# Ritz's variational method, applied to a resistance

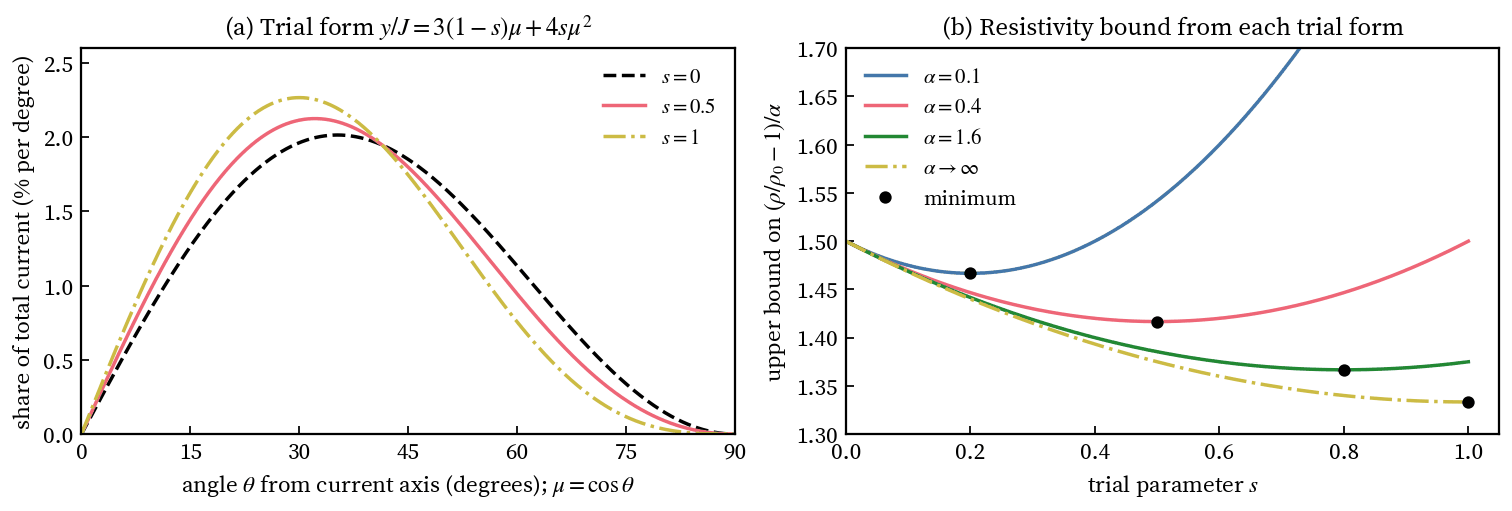

In the Ritz method, a trial wavefunction gives an upper bound on the ground-state energy. Here a trial current distribution gives an upper bound on the resistivity $\rho$ of a model metal: free electrons crossing flat, partly reflecting grain boundaries perpendicular to the current, without interference between boundaries. Dissipation replaces energy, and fixed total current $J$ replaces normalization.

The setting $s$ reshapes the current. In panel (a), raising it moves current from the right of the common crossing to the left, away from the grazing electrons that boundaries reflect most.

This has a price in the bulk. In panel (b), the yellow curve counts boundary dissipation alone; the height of another curve above it is the bulk price. At $s=1$ this is about 0.17 for red and 0.04 for green. Here $\alpha=(2l/D)\,R/(1-R)$, with mean free path $l$, boundary spacing $D$ and normal-incidence reflection probability $R$. Four times the $\alpha$ means a quarter of the price per $\alpha$.

One thing becomes easier than in Ritz. Normalization is quadratic in the trial function, but fixed current is linear, so each curve is an exact parabola in $s$. Follow the blue curve until it regains its starting height: half that $s$ is the best setting.